\section*{Dynamic gas lock: limits and scaling of the contaminant leak}

\subsection*{Model and conventions}

I take a straight tube of length $L$ and uniform cross-section between a wafer stage and the projection optics. The axis $z$ points upward. Resist hydrocarbons enter at $z=0$, where their number density is held at $c_0$, and a perfect sink at $z=L$ holds it at zero. Hydrogen flows downward with speed $u>0$, uniform over the cross-section. The hydrocarbons are dilute, have diffusivity $D$ in hydrogen, and neither stick to the side walls nor leave them. Temperature is uniform. I count the flux $J$ per unit area as positive upward:
\begin{equation}
J=-D\,\frac{dc}{dz}-u\,c .
\label{flux}
\end{equation}
In the steady state $J$ does not depend on $z$.

\subsection*{Dimensional analysis}

The five quantities $J,c_0,D,u,L$ carry three independent dimensions: particle number, length and time. Two dimensionless groups remain, so
\begin{equation}
\frac{JL}{Dc_0}=S(\mathrm{Pe}),\qquad \mathrm{Pe}=\frac{uL}{D}.
\label{groups}
\end{equation}
In still gas, (\ref{flux}) gives a linear profile and $J_0=Dc_0/L$. Hence $S=J/J_0$ is the leak relative to still gas, with $S(0)=1$. The three parameters $u$, $L$ and $D$ act on $S$ through one number.

\subsection*{The suppression function}

I multiply (\ref{flux}) by $e^{uz/D}/D$, which turns it into
\begin{equation}
\frac{d}{dz}\left(c\,e^{uz/D}\right)=-\frac{J}{D}\,e^{uz/D}.
\end{equation}
Integrating from $0$ to $L$ with $c(0)=c_0$ and $c(L)=0$ gives
\begin{equation}
c_0=\frac{J}{D}\int_0^L e^{uz/D}\,dz=\frac{J}{u}\left(e^{\mathrm{Pe}}-1\right),
\end{equation}
and therefore
\begin{equation}
J=\frac{u c_0}{e^{\mathrm{Pe}}-1},\qquad
S=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}.
\label{S}
\end{equation}
The corresponding profile is
\begin{equation}
\frac{c(z)}{c_0}=\frac{e^{u(L-z)/D}-1}{e^{\mathrm{Pe}}-1}.
\label{profile}
\end{equation}

Averaging (\ref{flux}) over the tube gives a second view of the same result:
\begin{equation}
J=\frac{Dc_0}{L}-u\bar c,\qquad
\frac{\bar c}{c_0}=\frac{1}{\mathrm{Pe}}-\frac{1}{e^{\mathrm{Pe}}-1},
\label{average}
\end{equation}
where $\bar c$ is the mean density. The hydrogen sweeps back the amount $u\bar c$ from the still-gas flux.

\subsection*{Small Pe}

I expand the denominator of (\ref{S}) as $\mathrm{Pe}(1+\mathrm{Pe}/2+\mathrm{Pe}^2/6+\dots)$ and invert the bracket:
\begin{equation}
S=1-\frac{\mathrm{Pe}}{2}+\frac{\mathrm{Pe}^2}{12}+O(\mathrm{Pe}^4).
\label{small}
\end{equation}
There is no cubic term, because $S+\mathrm{Pe}/2=(\mathrm{Pe}/2)\coth(\mathrm{Pe}/2)$ is even. In terms of the flux,
\begin{equation}
J=\frac{Dc_0}{L}-\frac{uc_0}{2}+\frac{u^2Lc_0}{12D}+\dots
\label{Jsmall}
\end{equation}
The term $-uc_0/2$ is the sweep-back in (\ref{average}) with the linear profile, whose mean is $c_0/2$.

This one expansion covers three limits:
\begin{itemize}
\item As $u\to0$, the flux tends to $Dc_0/L$ and falls linearly in $u$.
\item As $L\to0$, the flux diverges as $1/L$, and its first correction is independent of $L$.
\item As $D\to\infty$, the flux grows in proportion to $D$, and its first correction is independent of $D$.
\end{itemize}

\subsection*{Large Pe}

Here I factor $e^{\mathrm{Pe}}$ out of the denominator and use the geometric series:
\begin{equation}
S=\mathrm{Pe}\,e^{-\mathrm{Pe}}\left(1+e^{-\mathrm{Pe}}+\dots\right),\qquad
J=uc_0e^{-uL/D}\left(1+e^{-uL/D}+\dots\right).
\label{large}
\end{equation}
The leading form falls below $S$ by the relative amount $e^{-\mathrm{Pe}}$, since its ratio to $S$ is $1-e^{-\mathrm{Pe}}$.

Again there are three limits:
\begin{itemize}
\item As $L\to\infty$ at fixed $u$ and $D$, each added length $D/u$ divides the leading flux by $e$. The profile (\ref{profile}) tends to $c_0e^{-uz/D}$ at fixed $z$, so $D/u$ is also the penetration depth.
\item As $u\to\infty$ at fixed $L$ and $D$, the exponential overcomes the prefactor $u$, and the flux vanishes. An increase of $u$ by $D/L$ multiplies the leading flux by $(1+1/\mathrm{Pe})/e$, with Pe taken before the increase.
\item As $D\to0^+$ at fixed $u$ and $L$, $J$ vanishes faster than any power of $D$. An expansion in powers of $D$ has zero coefficients at every order, and the leak is carried by the exponential.
\end{itemize}

\subsection*{Where the crossover lies}

Logarithmic derivatives of (\ref{S}) give the local exponents, each at fixed values of the other parameters:
\begin{equation}
\frac{\partial\ln J}{\partial\ln D}=m,\quad
\frac{\partial\ln J}{\partial\ln L}=-m,\quad
\frac{\partial\ln J}{\partial\ln u}=1-m,\quad
m=\frac{\mathrm{Pe}}{1-e^{-\mathrm{Pe}}}.
\label{exponents}
\end{equation}
For small Pe, $m\to1$; for large Pe, $m\to\mathrm{Pe}$. These two asymptotes meet at $\mathrm{Pe}=1$. I use that point as the crossover: it lies at $u=D/L$, at $L=D/u$ or at $D=uL$, depending on which parameter I vary. There $S$ is 0.582.

The leak is halved a little later. Setting $S=1/2$ gives $e^{\mathrm{Pe}}=1+2\,\mathrm{Pe}$, whose positive root is 1.256.

To see how wide the transition is, I ask that a leading form agree with $S$ to a relative error of 0.01, measured against $S$. The form $S\approx1$ satisfies this for Pe from zero up to 0.0199, and the form $S\approx\mathrm{Pe}\,e^{-\mathrm{Pe}}$ satisfies it above $\mathrm{Pe}=\ln(1/\varepsilon)$, with $\varepsilon$ the allowed error, which is 4.61.

The plot below shows $S$ against Pe together with the two leading forms; vertical lines mark the crossover at $\mathrm{Pe}=1$ and the two limits for a relative error of 0.01. Between the outer lines neither form is accurate enough, and the full curve bends from the constant form towards the steeply falling one.

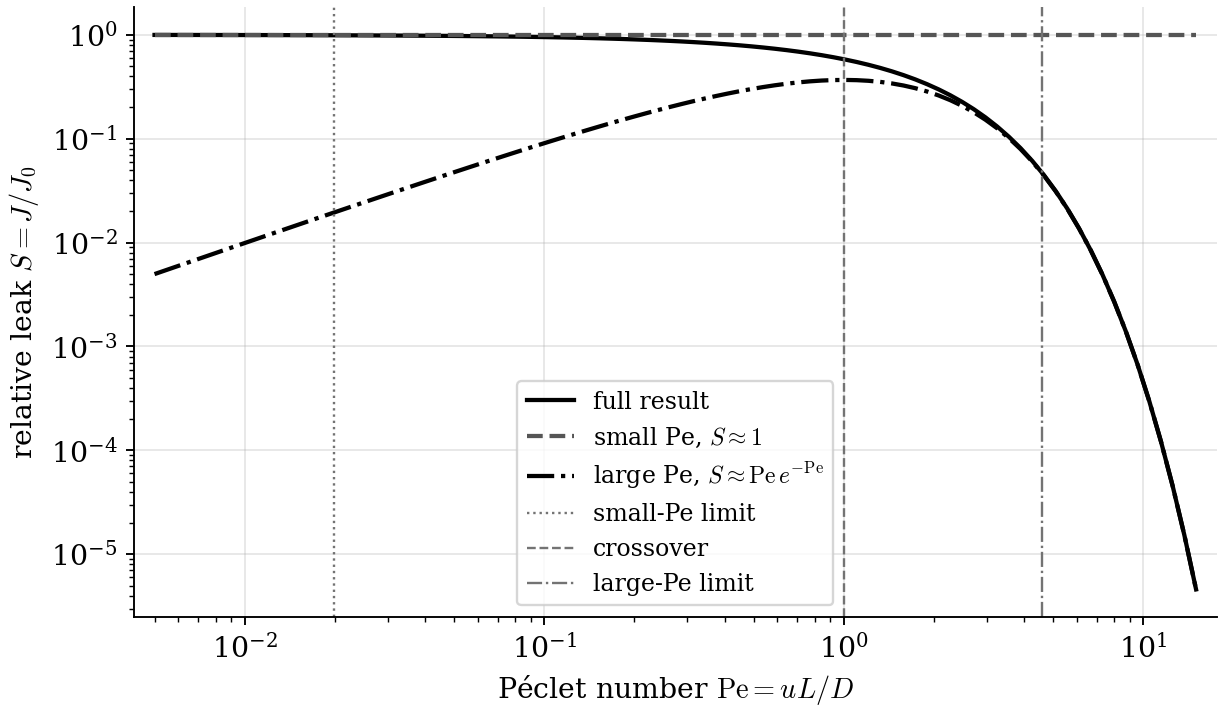

Reversing the hydrogen changes the sign of Pe, and
\begin{equation}
S(-\mathrm{Pe})=S(\mathrm{Pe})+\mathrm{Pe}=m .
\end{equation}
The exponent $m$ is thus also the factor by which the same flow, turned upward, would enhance the leak.

\subsection*{A sink of finite strength}

I now replace the perfect sink by $J=w\,c(L)$, where $w$ is a removal speed. This adds one group, $w/u$. The same integration, now with $c(L)=J/w$, gives
\begin{equation}
J_w=\frac{uc_0}{e^{\mathrm{Pe}}(1+u/w)-1}
=J\,\frac{w}{w+w_*},\qquad
w_*=\frac{u}{1-e^{-\mathrm{Pe}}}.
\label{sink}
\end{equation}
The last factor is below one, so the perfect sink gives an upper bound on the leak. The two regimes follow by expansion:
\begin{equation}
J_w=J\left(1-\frac{w_*}{w}+\dots\right)\ (w\gg w_*),\qquad
J_w=wc_0e^{-\mathrm{Pe}}\left(1-\frac{w}{w_*}+\dots\right)\ (w\ll w_*).
\end{equation}
The crossover speed $w_*$ tends to $D/L$ for small Pe and to $u$ for large Pe.

\subsection*{Settling time}

With the perfect sink restored, a deviation from the steady profile vanishes at both ends and obeys $\partial_tc=D\,\partial_z^2c+u\,\partial_zc$. Its modes are $e^{-uz/2D}\sin(n\pi z/L)\,e^{-\gamma_nt}$ with $n=1,2,\dots$ Substitution gives for the slowest one
\begin{equation}
\gamma_1=\frac{\pi^2D}{L^2}+\frac{u^2}{4D}
=\frac{D}{L^2}\left(\pi^2+\frac{\mathrm{Pe}^2}{4}\right).
\label{gamma}
\end{equation}
The first term sets the rate for small Pe and the second for large Pe. They are equal at $\mathrm{Pe}=2\pi$, so settling crosses over later than the leak does. At fixed $u$ and $L$, that equality also marks the minimum of $\gamma_1$ over $D$, since the product of the two terms does not depend on $D$. The minimum is $\pi u/L$, and no dilute species has a slowest-mode time $1/\gamma_1$ longer than $L/(\pi u)$.

\subsection*{Pressure and throughput}

For an ideal gas at fixed temperature I use the Chapman--Enskog scaling $D\propto1/p$ and write $K=pD$, a constant of the gas pair. Then
\begin{equation}
\mathrm{Pe}=\frac{puL}{K}=\frac{QL}{AK},\qquad Q=puA,
\label{throughput}
\end{equation}
with $A$ the cross-section and $Q$ the hydrogen throughput. At fixed speed, Pe is proportional to pressure. At fixed throughput it does not depend on pressure.

This survives a pressure drop along the tube if I leave out pressure diffusion. With total density $n$ and mole fraction $x$, the flux is $J=-nD\,dx/dz-nu\,x$. Both $nD=K/(k_BT)$ and $nu=Q/(Ak_BT)$ are constant along the tube. The equation has the form of (\ref{flux}), so $S$ is again given by (\ref{S}), now at fixed entrance mole fraction.

\subsection*{Numbers for hydrocarbons in hydrogen}

I set the hydrogen at 300 K and 5 Pa, with a uniform pressure, a tube of 10 cm, a cross-section of 10 cm$^2$ and a downward speed of 50 m/s. For a model hydrocarbon I assume $K$ to be 3 Pa\,m$^2$/s, and for a lighter and a heavier one I assume 4 and 2 Pa\,m$^2$/s. The assumed partial pressure of each at the entrance is 10⁻⁶ Pa. All leaks below are therefore those of the model.

For the middle species $D$ is 0.600 m$^2$/s and the penetration depth $D/u$ is 12 mm. The entrance density $c_0=p_c/(k_BT)$, with $p_c$ the partial pressure, is 2.41 × 10¹⁴ m$^{-3}$. The still-gas flux is 1.45 × 10¹⁵ m$^{-2}$s$^{-1}$. With the flow on, I get:

\begin{center}
\begin{tabular}{lccc}
Model species & Pe & $S$ & $J$ (m$^{-2}$s$^{-1}$)\\
\hline
lighter & 6.25 & 0.0121 & 2.33 × 10¹³\\
middle & 8.33 & 0.00200 & 2.90 × 10¹²\\
heavier & 12.5 & 4.66 × 10⁻⁵ & 4.50 × 10¹⁰
\end{tabular}
\end{center}

All three species lie in the large-Pe regime by the error criterion above. The diffusivities of the outer two differ by a factor of 2.0, but their values of $S$ differ by a factor of 260. For the middle species the exponent $m$ is 8.34: this is the factor by which a small relative error in $D$ is amplified in $J$.

If the sink has an assumed removal speed of 60 m/s, the crossover speed $w_*$ is 50.0 m/s, and (\ref{sink}) multiplies the middle species' leak by 0.545. The slowest mode of that species decays in a time $1/\gamma_1$ of 0.612 ms; the bound $L/(\pi u)$ is 0.637 ms. The hydrogen throughput is 0.250 Pa\,m$^3$/s, or 6.04 × 10¹⁹ molecules per second.

\subsection*{Speed for a required suppression}

To invert (\ref{S}) I write it as $\mathrm{Pe}=\ln(1+\mathrm{Pe}/S)$. For small $S$ and with $\Lambda=\ln(1/S)$, this becomes $\mathrm{Pe}=\Lambda+\ln\mathrm{Pe}$ up to a term of order $S/\mathrm{Pe}$. Iterating from $\mathrm{Pe}=\Lambda$ gives
\begin{equation}
\mathrm{Pe}=\Lambda+\ln\Lambda+\frac{\ln\Lambda}{\Lambda}
+O\!\left(\frac{\ln^2\Lambda}{\Lambda^2}\right).
\label{inverse}
\end{equation}
For a target $S$ of 10⁻⁴, the three written terms sum to 11.67, and the numerical root is 11.67. The middle species then needs a hydrogen speed $u=\mathrm{Pe}\,D/L$ of 70.0 m/s at the same pressure and length. By (\ref{throughput}) the throughput rises in the same ratio as the speed, a factor of 1.40, while the leak falls by a factor of 20.0.